# Solution key: Schmid law and the Taylor–Bishop–Hill factor

## Problem and conventions

A model wiring metal is a polycrystal of fcc grains. Each grain slips on the 12 systems {111}⟨110⟩, in either sense, at the same critical shear stress $\tau_0$, assumed to be 40 MPa. A second model crystal is hexagonal and slips on its basal plane alone, along three directions $\pi/3$ apart, at an assumed 5 MPa.

Derive by two methods (i) the Schmid law, (ii) the need for five independent systems, (iii) the factor $M$ for axisymmetric strain. Then average over random orientations.

Tension is positive and strains are small increments. A system has unit plane normal $\mathbf n$, unit slip direction $\mathbf b\perp\mathbf n$ and shear $\gamma$. Its strain is $\gamma P$ with $P=\tfrac12(\mathbf b\mathbf n^T+\mathbf n\mathbf b^T)$. The load axis is the unit vector $\mathbf d=(x,y,z)$ in cube axes, with $\cos\phi=\mathbf d\cdot\mathbf n$ and $\cos\lambda=\mathbf d\cdot\mathbf b$.

For an imposed strain $E$ write $e_x=E_{xx}$, $g_x=2E_{yz}$, and cyclically; constant volume means $e_x+e_y+e_z=0$. Axial strain $\varepsilon>0$ with lateral strains $-\varepsilon/2$ gives

$$e_x=\tfrac{\varepsilon}{2}(3x^2-1),\qquad g_x=3\varepsilon yz,\quad\text{and cyclically.}$$

$M$ is the plastic work per volume divided by $\tau_0\varepsilon$.

## Route A: geometry of slip (Taylor)

**A1. Schmid law.** Slip $\gamma$ extends the axis by $\mathbf d^TP\mathbf d\,\gamma=\gamma\cos\phi\cos\lambda$. A uniaxial stress $\sigma$ does the work $\sigma\gamma\cos\phi\cos\lambda$, which equals $\tau\gamma$. Hence

$$\tau=\sigma m,\qquad m=\cos\phi\cos\lambda .$$

Since $\mathbf n\perp\mathbf b$, $\cos^2\phi+\cos^2\lambda\le1$, so $|m|\le\tfrac12$.

**A2. Five systems.** A symmetric traceless strain has five free components, so the tensors $P$ must span five dimensions. Basal slip has one $\mathbf n$ and coplanar $\mathbf b$, hence two independent systems, and it gives no extension along $\mathbf n$.

**A3. Three groups of fcc systems.** The four systems with $\mathbf b\perp x$ give $e_y=-e_z=a$ and the shears

$$(a,g_y,g_z)=\frac{\gamma}{\sqrt6}(1,\pm1,\pm1),$$

with all four sign pairs. This group spans three dimensions, and the group with $\mathbf b\perp y$ adds $e_x$ and $g_x$, so the fcc set has rank five.

With both senses of slip, these vectors point to all corners of a cube. A cube is the convex hull of its corners, so a total slip $\sqrt6\,r_x$ in this group reaches every vector whose components do not exceed $r_x$ in magnitude, and no other. The groups $y$ and $z$ follow cyclically, with amplitudes $b$, $c$ and radii $r_y$, $r_z$.

**A4. Least total slip.** Groups $x$ and $y$ share $g_z$, which requires $r_x+r_y\ge|g_z|$. The normal strains are $e_x=c-b$, $e_y=a-c$, $e_z=b-a$, which requires $r_x+r_y\ge|e_z|$. These conditions and their cyclic partners also suffice: the shears can be split, and $a,b,c$ are free up to a common shift. Each of $|a|\le r_x$, $|b|\le r_y$, $|c|\le r_z$ confines the shift to an interval, and intervals on a line that overlap in pairs have a common point. With

$$k_x=\max(|e_x|,|g_x|)\quad\text{and cyclically,}$$

the task is to minimise $r_x+r_y+r_z$ under $r_x+r_y\ge k_z$ and its partners, with all $r\ge0$. The sum is at least each $k$ and, on adding the three conditions, at least half of $k_x+k_y+k_z$. The larger bound is reached:

- If no $k$ exceeds the sum of the others, take $r_x=\tfrac12(k_y+k_z-k_x)$ and cyclically.
- If $k_z>k_x+k_y$, take $r_z=0$, $r_x=k_y$, $r_y=k_z-k_y$; the other cases follow by relabelling.

Therefore

$$\boxed{\;\min\sum|\gamma|=\sqrt6\,\max\!\left[k_x,k_y,k_z,\tfrac12(k_x+k_y+k_z)\right]\;}$$

The work is $\tau_0\sum|\gamma|$, so $M=\min\sum|\gamma|/\varepsilon$.

| Axis | $(k_x,k_y,k_z)/\varepsilon$ | $M$ | Value |
|---|---|---|---|
| [001] | ½, ½, 1 | $\sqrt6$ | 2.45 |
| [011] | 3/2, ¼, ¼ | $3\sqrt6/2$ | 3.67 |
| [111] | 1, 1, 1 | $3\sqrt6/2$ | 3.67 |

For [111] the minimum is realised by $\gamma=\sqrt6\,\varepsilon/4$ on each of six systems: $\mathbf b\parallel(0,1,1)$ with $\mathbf n\parallel(1,1,-1)$ and $(1,-1,1)$, and the cyclic permutations of this pair.

## Route B: stresses at yield (Bishop and Hill)

**B1. Schmid law.** A force $f$ on cross-section $S$ acts on the slip plane over the area $S/\cos\phi$, with component $f\cos\lambda$ along $\mathbf b$. Thus $\tau=(f/S)\cos\phi\cos\lambda=\sigma m$. Since $m=\mathbf d^TP\mathbf d$ and $P$ has eigenvalues $\tfrac12,0,-\tfrac12$, again $|m|\le\tfrac12$.

**B2. Maximum work.** Admissible stresses satisfy $|\sigma:P|\le\tau_0$ on every system. If slips $\gamma$ produce $E$ under a stress $\sigma$ that reaches $\tau_0$ in the sense of each active slip, then $\sigma:E=\tau_0\sum|\gamma|$. Any other admissible $\sigma^*$ gives $\sigma^*:E\le\tau_0\sum|\gamma|$, so the acting stress maximises the work. If the $P$ span fewer than five dimensions, some deviatoric stress loads no system, and the work is unbounded for a strain with a component along it. This restores the five-system condition.

**B3. Yield surface.** In units of $\sqrt6\,\tau_0$ let

$$A=\sigma_{yy}-\sigma_{zz},\; B=\sigma_{zz}-\sigma_{xx},\; C=\sigma_{xx}-\sigma_{yy},\; F=\sigma_{yz},\; G=\sigma_{zx},\; H=\sigma_{xy}.$$

The four systems with $\mathbf b\perp x$ require $|A\pm G\pm H|\le1$. All conditions together read

$$|A|+|G|+|H|\le1,\quad |B|+|F|+|H|\le1,\quad |C|+|F|+|G|\le1 .$$

**B4. Vertices.** As $A+B+C=0$, take $A=p\ge0$, $B=q\ge0$, $C=-(p+q)$; relabelling the axes and reversing all three signs covers the rest. With shear signs matched to $E$, the work in units of $\sqrt6\,\tau_0$ is

$$w=p\,e_y+|G||g_y|-q\,e_x+|F||g_x|+|H||g_z| .$$

Put $u=p+|G|$, $v=q+|F|$, $h=|H|$. The conditions become $u+h\le1$, $v+h\le1$, $u+v\le1$. The corners of this region are the origin, the three unit points and $(\tfrac12,\tfrac12,\tfrac12)$. A linear function is greatest at a corner, with $u$ and $v$ each assigned wholly to one of their two parts. The candidates are:

| Example of vertex (other components zero) | Greatest work $w$ |
|---|---|
| $A=1,\ C=-1$ | $\lvert e_y\rvert$ |
| $H=\pm1$ | $\lvert g_z\rvert$ |
| $A=B=\tfrac12,\ C=-1,\ H=\pm\tfrac12$ | $\tfrac12(\lvert e_x-e_y\rvert+\lvert g_z\rvert)$ |
| $A=\tfrac12,\ C=-\tfrac12,\ F,H=\pm\tfrac12$ | $\tfrac12(\lvert e_y\rvert+\lvert g_x\rvert+\lvert g_z\rvert)$ |
| $F,G,H=\pm\tfrac12$ | $\tfrac12(\lvert g_x\rvert+\lvert g_y\rvert+\lvert g_z\rvert)$ |

The first row gives $w=\varepsilon$ for [001], the second $3\varepsilon/2$ for [011], the last $3\varepsilon/2$ for [111]; no other row gives more. Multiplication by $\sqrt6$ yields $M=\sqrt6,\ 3\sqrt6/2,\ 3\sqrt6/2$.

**B5. Agreement for every strain.** No entry of the table exceeds the bracket in the boxed formula. Conversely, that bracket is always attained in the table. The one case to check is a half-sum containing two normal strains $|e_x|+|e_y|$. If their signs differ, this is $|e_x-e_y|$, the third row. If their signs agree, it is $|e_z|\le k_z$, so the half-sum does not exceed $k_z$, which rows one and two contain. Minimum total shear times $\tau_0$ therefore equals maximum work.

## Orientation averages

By cubic symmetry take $0\le x\le y\le z$, a triangle of solid angle $\pi/12$. With $\mathbf d\parallel(uv,v,1)$, $0\le u,v\le1$ and $D=1+v^2+u^2v^2$,

$$\langle f\rangle=\frac{12}{\pi}\int_0^1\!\!\int_0^1 f\,\frac{v\,du\,dv}{D^{3/2}} .$$

Inserting a uniaxial stress in B3, the largest Schmid factor in the triangle belongs to the group $\mathbf b\perp y$:

$$m=\frac{z^2-x^2+yz+xy}{\sqrt6}=\frac{(z+x)(z+y-x)}{\sqrt6}.$$

It exceeds the other two groups by $(y-x)(x+y+z)/\sqrt6$ and $(z-y)(z+y-x)/\sqrt6$, neither of which is negative. Integration gives

- Taylor: $\langle M\rangle=$ 3.07, or 123 MPa;
- Sachs: $\langle1/m\rangle=$ 2.23, or 89.3 MPa.

The Taylor value is an upper bound. For a macroscopic uniaxial stress $\Sigma$, the volume average of $\sigma:E$ with uniform $E$ is $\Sigma\varepsilon$, while each grain contributes at most $M\tau_0\varepsilon$. Hence $\Sigma\le\langle M\rangle\tau_0$.

The factors $M$ and $1/m$ coincide at [001] but separate as the load axis turns towards [011], where $M$ reaches 3.67 while $1/m$ returns to its starting value of 2.45. Both are plotted against the angle between the axis and [001], with the axis kept in the plane $x=0$.

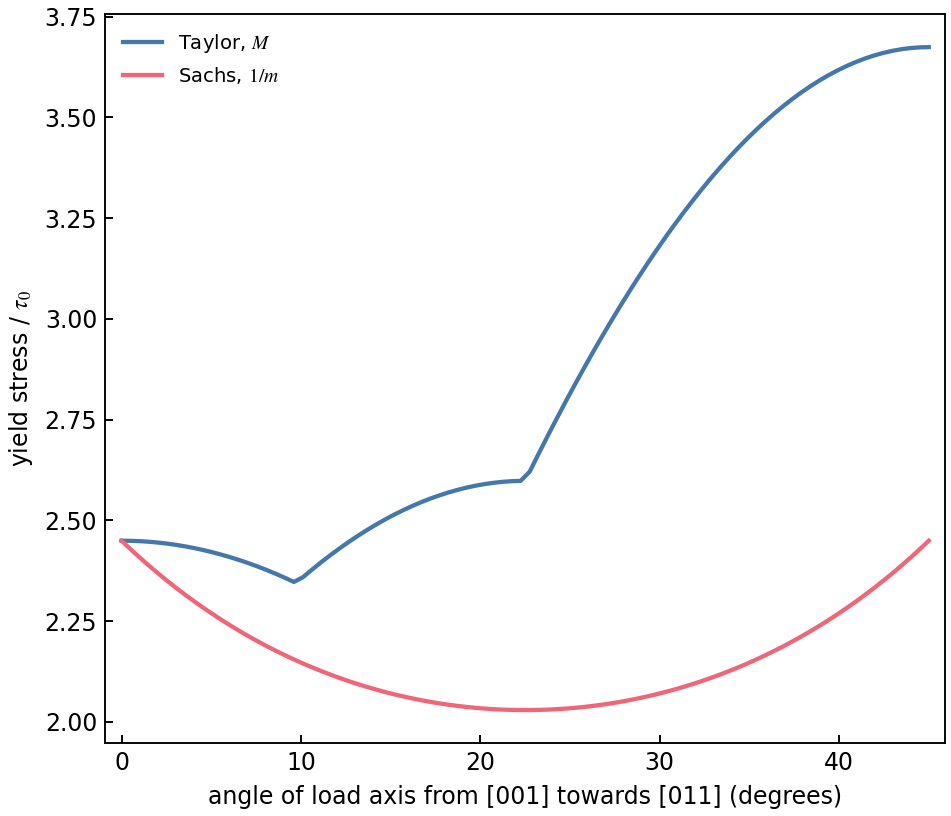

## Basal slip against orientation

Let $\psi$ be the angle between the nearest slip direction and the projection of the axis on the basal plane, so $|\psi|\le\pi/6$. Then $\cos\lambda=\sin\phi\cos\psi$ and $m=\tfrac12\sin2\phi\cos\psi$. For $\psi=0$:

| $\phi$ (degrees) | $m$ | Yield stress (MPa) |
|---|---|---|
| 15 | 0.250 | 20.0 |
| 30 | 0.433 | 11.5 |
| 45 | 0.500 | 10.0 |

As $\phi$ tends to $0$ or $\pi/2$, $m$ tends to zero and the yield stress diverges.

## What each route assumes

**Both routes:** small strain produced by slip alone, the stated slip systems, and one $\tau_0$ for all systems and both senses.

**Route A:** the grain takes the imposed strain, and among the slip sets that produce it the one with least total shear operates. No stress state is needed to find $M$.

**Route B:** a stress is admissible if no system exceeds $\tau_0$, and slip occurs where $\tau_0$ is reached, in the sense of the resolved stress. Maximum work then follows, and no slip set is needed to find $M$.

**Averages:** orientations are uniformly distributed. The Taylor average gives every grain the same strain; the Sachs average gives every grain a uniaxial stress at its own yield value $\tau_0/m$. The upper bound also requires mechanical equilibrium.